## The single-coordinate assumption behind the divergence of the anharmonic series

### Model and assumption

As a model of the rattling mode in a filled skutterudite, take a guest atom of mass $M$ in a rigid cage. Let its potential be even in each Cartesian displacement $x_i$, be unchanged by cyclic permutation of the three, and end at fourth order. These premises leave three constants, $\omega$, $b$ and $\eta$:

$$U=\tfrac12M\omega^2\sum_i x_i^2+b\Big(\sum_i x_i^4+2\eta\sum_{i<j}x_i^2x_j^2\Big).$$

We take $b>0$ and $0\le\eta<1$. With $\ell=\sqrt{\hbar/M\omega}$, $q_i=x_i/\ell$ and $p_i=-i\,\partial/\partial q_i$, the Hamiltonian is

$$\frac{H}{\hbar\omega}=\frac12\sum_i(p_i^2+q_i^2)+L\,W,\qquad W=\sum_i q_i^4+2\eta\sum_{i<j}q_i^2q_j^2,\qquad L=\frac{b\ell^4}{\hbar\omega}.\tag{1}$$

Energies are in units of $\hbar\omega$ and times in units of $1/\omega$ unless a unit is given. The sign $\simeq$ means that the ratio of the two sides tends to one at large order or small coupling.

The assumption to be examined is $\eta=0$: the motion along one axis is independent of the motion along the other two. Equation (1) then separates into three copies of

$$h=\tfrac12(p^2+q^2)+Lq^4,$$

whose ground-state energy $E(L)$ has the perturbation series $\sum_n E_nL^n$ with $E_0=1/2$. For general $\eta$ we write $\varepsilon(L,\eta)$ for one third of the ground-state eigenvalue of (1), the energy per coordinate, and $\varepsilon_n$ for its coefficients. Thus $\varepsilon(L,0)=E(L)$.

### The result for one coordinate

By the theorems of Simon and of Loeffel and Martin, $E(L)$ is analytic in the $L$ plane cut along the negative real axis, grows as $|L|^{1/3}$, and has the perturbation series as its asymptotic expansion. Cauchy's formula with one subtraction gives

$$E(L)=\frac12+\frac{L}{\pi}\int_0^\infty\frac{\rho(g)\,dg}{g\,(g+L)},\qquad \rho(g)=\operatorname{Im}E(-g+i0)>0.\tag{2}$$

Insert the finite geometric sum

$$\frac{L}{g+L}=\sum_{n=1}^{N-1}(-1)^{n+1}\Big(\frac Lg\Big)^n+(-1)^{N+1}\Big(\frac Lg\Big)^N\frac{g}{g+L}.$$

The coefficients with $n\ge1$ are then moments of $\rho$,

$$E_n=\frac{(-1)^{n+1}}{\pi}\int_0^\infty\rho(g)\,g^{-n-1}\,dg,\tag{3}$$

and the error made by stopping just before the term of order $N$ is

$$R_N\equiv E(L)-\sum_{n=0}^{N-1}E_nL^n=E_NL^N\Big\langle\frac{g}{g+L}\Big\rangle_N.\tag{4}$$

The average is taken with the normalised positive weight proportional to $\rho(g)g^{-N-1}$. For $L>0$ the error therefore has the sign of the first omitted term and is smaller in magnitude.

High moments are governed by small $g$. At $L=-g$ the potential $q^2/2-gq^4$ has a barrier on each side, with exits at $q=\pm q_t$, $q_t=(2g)^{-1/2}$. The ground state tunnels out at the rate $2\rho$. If each exit carries the current $J$, conservation of probability gives $\rho=J$.

Under the right-hand barrier put $\psi=a\,e^{-S}$ and set the energy equal to $1/2$. The two leading WKB equations are

$$S'=qr,\qquad 2S'a'+(S''-1)\,a=0,\qquad r=\sqrt{1-2gq^2}.$$

The solution that joins the normalised state $\pi^{-1/4}e^{-q^2/2}$ in the well, where $r\to1$, is

$$S=\frac{1-r^3}{6g},\qquad a^2=\frac{2}{\sqrt\pi\;r(1+r)}.$$

By the WKB connection formula for an outgoing wave, $J$ is the limit of $a^2S'e^{-2S}$ at the exit, where $r\to0$. This limit is $2q_t\,\pi^{-1/2}e^{-1/(3g)}$, so

$$\rho(g)\simeq\sqrt{\frac{2}{\pi g}}\;e^{-1/(3g)}.\tag{5}$$

The substitution $u=1/(3g)$ turns (3) into a gamma integral:

$$E_n\simeq E_n^{\rm as}=(-1)^{n+1}\sqrt{\frac{6}{\pi^3}}\;3^n\,\Gamma\!\left(n+\tfrac12\right).\tag{6}$$

The magnitudes of successive terms have the ratio $3L(n+\tfrac12)$. This grows without bound for every $L>0$, so the radius of convergence is zero. The terms decrease until the ratio passes one, and the smallest lies near $N=1/(3L)$. Stirling's formula, $\Gamma(N+\tfrac12)\simeq\sqrt{2\pi}\,N^Ne^{-N}$, gives its magnitude as $(2\sqrt3/\pi)\,e^{-1/(3L)}$. At this order the weight in (4) peaks at $g\simeq1/(3N)=L$ with a relative width $N^{-1/2}$, and the average tends to $1/2$. The error of optimal truncation is

$$|R_N|\simeq\frac{\sqrt3}{\pi}\,e^{-1/(3L)}.\tag{7}$$

### Where the assumption enters

Equations (3) and (4) follow from the representation (2), which makes no reference to the number of coordinates. For $\eta>0$ we take as a premise that $\varepsilon$ has a representation of the same form, with a positive function $\rho_\eta(g)=\operatorname{Im}\varepsilon(-g+i0,\eta)$.

The assumption $\eta=0$ was used in (5), in two ways. It fixed the escape path along an axis, which set the exponent $1/(3g)$ and with it the factor $3^n$ in (6). It also left the two transverse vibrations undisturbed during the escape, so that they contributed nothing to the prefactor. Both steps must be redone.

### The escape path

Write the quartic form as

$$W=|\mathbf q|^4-2(1-\eta)\sum_{i<j}q_i^2q_j^2.$$

For $\eta<1$ we have $W\le|\mathbf q|^4$, with equality on the axes and strict inequality off them. The potential $V=|\mathbf q|^2/2-gW$ is therefore lowest, at a given radius, on the axes. The element of path length also satisfies $ds\ge|d|\mathbf q||$. Any path from the origin through the barrier thus has the tunnelling exponent

$$2\int\sqrt{2V}\,ds\;\ge\;2\int_0^{q_t}q\sqrt{1-2gq^2}\,dq=\frac{1}{3g},$$

and equality holds for the six half-axes. The coupling leaves the exponent unchanged. There are now six exits in place of two, and this factor of three cancels in the energy per coordinate.

### The transverse vibrations

For the prefactor we use the bounce formula of Langer, Callan and Coleman. A bounce is a classical path in imaginary time $t$ that leaves the well and returns to it. As $g\to0$, each bounce of least action $S_b$ contributes to $\rho_\eta$ an amount proportional to $\sqrt{S_b}\,e^{-S_b}\,|\Delta|^{-1/2}$, with a constant independent of $g$ and $\eta$. Here $\Delta$ is the determinant of small fluctuations about the bounce, with the zero mode of translation in time omitted, taken relative to the determinant in the well. The formula requires isolated bounces with one negative mode and no zero mode other than translation in time.

Along axis 1 the equation of motion is $\ddot q_1=q_1-4gq_1^3$. Its bounce is

$$q_1(t)=\frac{\operatorname{sech}t}{\sqrt{2g}},$$

with action $\int\dot q_1^2\,dt=1/(3g)$. Since $q_1\propto g^{-1/2}$, the terms cubic and quartic in the deviations from this path carry the factors $g^{1/2}$ and $g$, and they drop out as $g\to0$ at fixed $\eta$. The quadratic terms do not mix the three directions. The longitudinal fluctuations, which contain the negative mode and the zero mode, are those of the one-dimensional problem and are already included in (5).

A transverse displacement $q_2$ has the potential energy

$$\tfrac12q_2^2-2\eta g\,q_1^2q_2^2=\tfrac12\left(1-2\eta\operatorname{sech}^2t\right)q_2^2,$$

and the same holds for $q_3$. The factor $g$ has cancelled, because the escape takes place at an amplitude of order $g^{-1/2}$. The softening of the transverse vibrations therefore survives in the limit of weak anharmonicity. Their fluctuation operator is

$$K=-\frac{d^2}{dt^2}+1-\nu(\nu+1)\operatorname{sech}^2t,\qquad \nu=\frac{\sqrt{1+8\eta}-1}{2},\tag{8}$$

where $\nu(\nu+1)=2\eta$. For $\nu>0$ the nodeless function $\operatorname{sech}^\nu t$ is its lowest eigenfunction, with eigenvalue $1-\nu^2$. The premise $\eta<1$ means $\nu<1$, so $K$ is positive and the conditions of the bounce formula are met.

Let $D$ be the determinant of $K$ divided by that of $-d^2/dt^2+1$. The Gelfand–Yaglom theorem applies because the two operators differ by a term that decays exponentially at both ends. It states that if $K\varphi=0$ and $e^{-t}\varphi\to1$ as $t\to-\infty$, then $D$ is the limit of $e^{-t}\varphi$ as $t\to+\infty$. With $\varphi=e^tf(z)$ and $z=(1+\tanh t)/2$, the equation $K\varphi=0$ becomes

$$z(1-z)f''+2(1-z)f'+\nu(\nu+1)f=0.$$

The solution with $f(0)=1$ is the hypergeometric function ${}_2F_1(-\nu,\nu+1;2;z)$. Gauss's formula for its value at $z=1$ and the reflection formula of the gamma function give

$$D=\frac{1}{\Gamma(2+\nu)\,\Gamma(1-\nu)}=\frac{\sin\pi\nu}{\pi\nu(1+\nu)}.\tag{9}$$

Each of the two transverse directions supplies a factor $D^{-1/2}$. Hence

$$\rho_\eta(g)\simeq F(\eta)\,\rho(g),\qquad F(\eta)=(1+\nu)\,\frac{\pi\nu}{\sin\pi\nu}.\tag{10}$$

Since $F$ does not depend on $g$, it passes through the integrals (3) and (4). Writing $R_N(\eta)$ for the truncation error of $\varepsilon$, we obtain

$$\varepsilon_n\simeq F(\eta)\,E_n^{\rm as},\qquad |R_N(\eta)|\simeq F(\eta)\,\frac{\sqrt3}{\pi}\,e^{-1/(3L)}\quad\text{at }N\simeq\frac1{3L}.\tag{11}$$

These results hold for large $n$ and small $L$ at fixed $\eta$ in $0\le\eta<1$. The factor $F$ cancels from the ratio of successive terms, so the zero radius of convergence and the optimal order are unchanged. Both factors in (10) exceed one for $0<\nu<1$, so the coupling raises the residual error. Expanding with $\nu=2\eta-4\eta^2+\dots$ gives

$$F(\eta)=1+2\eta+\Big(\frac{2\pi^2}{3}-4\Big)\eta^2+O(\eta^3).\tag{12}$$

The first correction to the high-order coefficients and to the residual error is thus the relative amount $2\eta$.

The plot below compares the full factor $F(\eta)$, which does not depend on $L$, with the expansion (12) taken to first and to second order, on a logarithmic scale. Both approximations follow $F$ at small $\eta$ and fall increasingly short of it as the coupling grows. The steep rise towards $\eta=1$ comes from the lowest eigenvalue $1-\nu^2$ of $K$, which tends to zero there, so that the bounce formula ceases to apply.

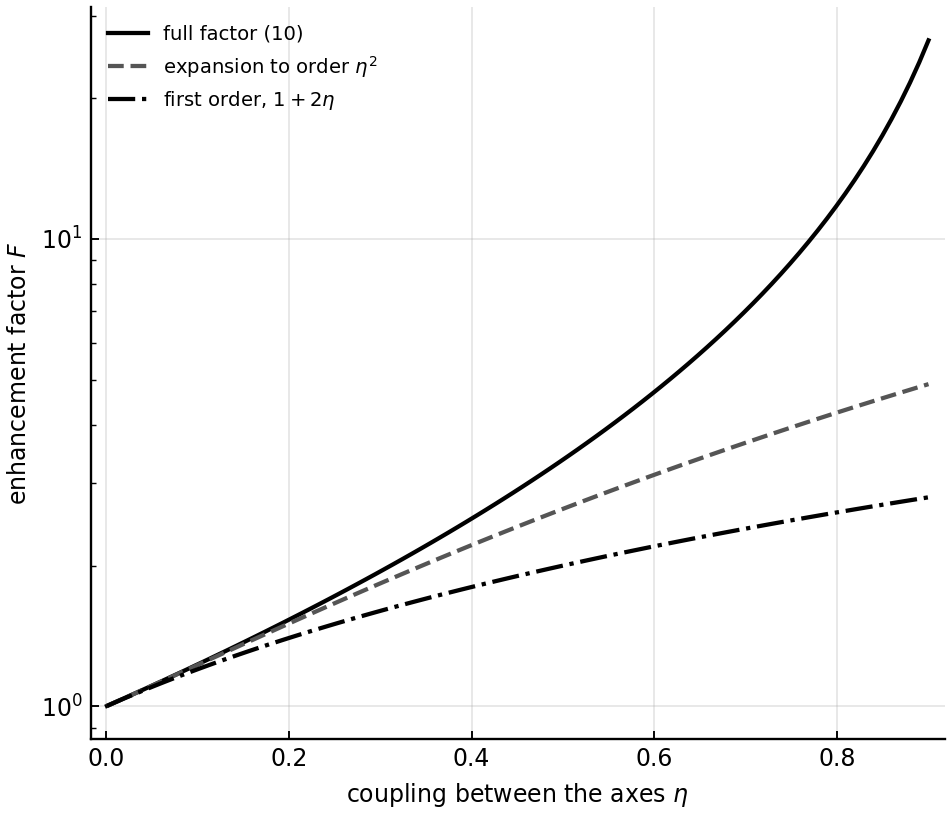

### The first correction at finite order

The term $2\eta$ can also be derived without the premise on $\rho_\eta$ and without the bounce formula. At $\eta=0$ the ground state is a product of three ground states of $h$. First-order perturbation theory in $\eta$, applied to the three pairs in $W$, gives per coordinate

$$\varepsilon(L,\eta)=E(L)+2\eta L\,\langle q^2\rangle^2+O(\eta^2),\tag{13}$$

where the expectation value is taken in the ground state of $h$. The virial theorem, $\langle p^2\rangle=\langle q^2\rangle+4L\langle q^4\rangle$, gives $E=\langle q^2\rangle+3L\langle q^4\rangle$. The Hellmann–Feynman theorem gives $\langle q^4\rangle=dE/dL$. Therefore $\langle q^2\rangle=E-3L\,dE/dL$, whose series has the coefficients $Q_n=(1-3n)E_n$. Collecting powers of $L$ in (13),

$$\varepsilon_n=E_n+\eta\,s_n+O(\eta^2),\qquad s_n=2\sum_{k=0}^{n-1}Q_kQ_{n-1-k}.\tag{14}$$

Because $Q_n$ grows factorially, the two end terms dominate the sum, and those between them add up to a fraction of order $1/n$. With $Q_0=1/2$ and $E_n\simeq-3nE_{n-1}$ from (6),

$$s_n\simeq4Q_0Q_{n-1}=2(4-3n)E_{n-1}\simeq2E_n,$$

in agreement with (12).

To evaluate (14) at finite $n$ we generate the $E_n$ by the Rayleigh–Schrödinger recursion. With $\psi_0$ the harmonic ground state and $\langle\psi_0|\psi_n\rangle=0$ for $n\ge1$, it reads

$$E_n=\langle\psi_0|q^4|\psi_{n-1}\rangle,\qquad \tfrac12(p^2+q^2-1)\,\psi_n=-q^4\psi_{n-1}+\sum_{m=1}^nE_m\psi_{n-m}.$$

### Size of the correction in a model cage

Take the assumed parameters $M$ = 100 amu, $\hbar\omega$ = 5 meV, $b$ = 2 eV/Å⁴ and $\eta$ = 0.2. All results below belong to this model. The oscillator length is $\ell$ = 0.0914 Å, the coupling is $L$ = 0.0280, and $1/(3L)$ = 11.9.

| $n$ | $E_n$ | $E_n/E_n^{\rm as}$ | $\lvert E_n\rvert L^n$ | $s_n/E_n$ |
|---|---|---|---|---|
| 1 | 0.750 | 0.641 | 0.0210 | 0.667 |
| 2 | −2.625 | 0.499 | 0.00205 | 1.14 |
| 4 | −241 | 0.582 | 1.47 × 10⁻⁴ | 1.71 |
| 8 | −3.14 × 10⁷ | 0.776 | 1.17 × 10⁻⁵ | 2.04 |
| 11 | 7.89 × 10¹¹ | 0.851 | 6.44 × 10⁻⁶ | 2.05 |
| 12 | −2.77 × 10¹³ | 0.867 | 6.33 × 10⁻⁶ | 2.05 |
| 13 | 1.06 × 10¹⁵ | 0.880 | 6.73 × 10⁻⁶ | 2.05 |

The smallest term is that of order 12, and it stays at that order when $\eta s_n$ is added to $E_n$. At this order $s_n/E_n$ differs from its limit 2 by 2.6 per cent.

Diagonalising $h$ in the lowest 20 even oscillator states gives $E$ = 0.5192655 and $\langle q^2\rangle$ = 0.4657629. Subtracting the series through order 11 from the unrounded eigenvalue leaves $R_{12}(0)$ = −3.13 × 10⁻⁶. This is 0.494 times the first omitted term, and its magnitude is 0.85 times the small-$L$ limit (7). The change of the error with $\eta$ follows from (13) and (14):

$$\frac{\partial R_{12}}{\partial\eta}\bigg|_{\eta=0}=2L\langle q^2\rangle^2-\sum_{n=1}^{11}s_nL^n.$$

Its value is 2.05 times $R_{12}(0)$, to be compared with the coefficient 2 in (12).

For the assumed $\eta$, the first correction $2\eta$ raises the residual error by 40 per cent. The full factor (10), with $\nu$ = 0.306, is $F$ = 1.53, an increase of 53 per cent. The computed error per coordinate of the uncoupled model is $\hbar\omega|R_{12}(0)|$ = 1.56 × 10⁻⁵ meV, and multiplying by $F$ gives the estimate 2.39 × 10⁻⁵ meV for the coupled one. This increase is less than a thousandth of the shift that the coupling produces in the first-order energy, $\hbar\omega\,\eta s_1L$ = 0.0140 meV.

The factor $F$ can also be expressed as a change in the quartic constant. Setting $F\,e^{-1/(3L)}=e^{-1/(3L')}$ gives

$$\frac{L'}{L}=\frac{1}{1-3L\ln F}.$$

In this cage, coupling the three rattling directions therefore raises the error (7) by as much as an increase of $b$ by 3.7 per cent would in the single-coordinate model.